# Must the amorphous alloy be equiatomic?

Consider a model of Hf (A) on crystalline Si (B) at 450 °C. All energies are per mole of atoms. Let $x$ be the Si fraction of an amorphous layer, and let $g_A, g_B>0$ be the amorphous-minus-crystal free energies of the elements. With random mixing and a mixing enthalpy $-Wx(1-x)$, the layer's free energy relative to the unmixed crystals is

$$g(x)=(1-x)g_A+xg_B-Wx(1-x)+RT\,[x\ln x+(1-x)\ln(1-x)].$$

Amorphisation lowers the free energy when $g(x)<0$.

## Where the assumption enters

Set $x=\tfrac12$:

$$g(\tfrac12)=\frac{W_0-W}{4},\qquad W_0=2(g_A+g_B)-4RT\ln 2 .$$

The equiatomic alloy therefore lies below the crystals when $W>W_0$. The composition was fixed before the sign of $g$ was examined. Now let the layer choose $x$, with any surplus Hf or Si left crystalline.

**Predict:** does this freedom raise or lower the required $W$?

It cannot raise it, because $x=\tfrac12$ remains available. The task is to find by how much it falls.

## Expand about the middle

Write $x=\tfrac12+y$ and $D=g_B-g_A$.

**Predict:** which term is linear in $y$?

The product $x(1-x)=\tfrac14-y^2$ and the entropy are both even in $y$, so the linear term comes from $D$ alone. The entropy bracket expands as $-\ln2+2y^2+O(y^4)$, which gives

$$g=\frac{W_0-W}{4}+Dy+(W+2RT)\,y^2+O(y^4).$$

For $W>0$ the curvature $g''=2W+RT/[x(1-x)]$ is positive, so there is a single minimum. To leading order in $D$ it lies at

$$y^*=-\frac{D}{2(W+2RT)},\qquad g_{\min}=\frac{W_0-W}{4}-\frac{D^2}{4(W+2RT)} .$$

**Predict:** what happens to the threshold if $g_A$ and $g_B$ are exchanged?

Nothing, since $D$ enters squared. Setting $g_{\min}=0$ and replacing $W$ by $W_0$ in the denominator gives the first correction, for $W_0>0$ and small $D$ at fixed $g_A+g_B$:

$$\boxed{W_{\min}=W_0-\frac{(g_A-g_B)^2}{W_0+2RT}+O(D^4)}$$

## Put in the setting

Take assumed values $g_A=$ 16 kJ/mol for Hf and $g_B=$ 10 kJ/mol for Si. The results below belong to this model.

| Quantity | Value |
|---|---|
| Temperature | 723.15 K |
| Equiatomic threshold $W_0$ | 35.3 kJ/mol |
| First correction to the threshold | −0.760 kJ/mol |
| Corrected threshold | 34.6 kJ/mol |
| Si fraction at the corrected threshold | 0.563 |

The correction is 2.2 % of $W_0$. The preferred layer is richer in Si, the element with the smaller assumed amorphous cost.

**Check without expanding.** Solving $g(x)<0$ for $W$ gives $W>h(x)$, with

$$h(x)=\frac{(1-x)g_A+xg_B+RT\,[x\ln x+(1-x)\ln(1-x)]}{x(1-x)} .$$

The threshold for a free composition is the minimum of $h$. Numerical minimisation puts it 0.772 kJ/mol below $W_0$, which differs from the first correction by 1.6 %.

The required $W$, given by $h(x)$, is plotted against the Si fraction at 450 °C, with $g_A=$ 16 kJ/mol and $g_B=$ 10 kJ/mol held fixed. The curve passes through $W_0$ at $x=\tfrac12$ but is still falling there, and it reaches its minimum on the Si-rich side, at $x=$ 0.564.

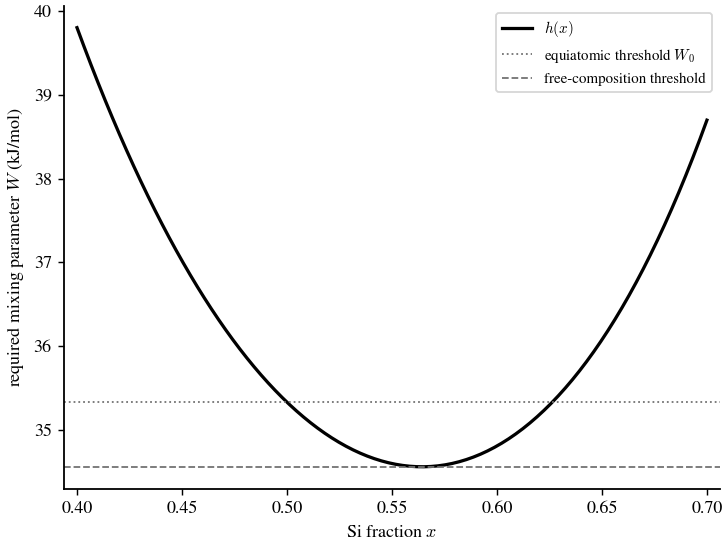

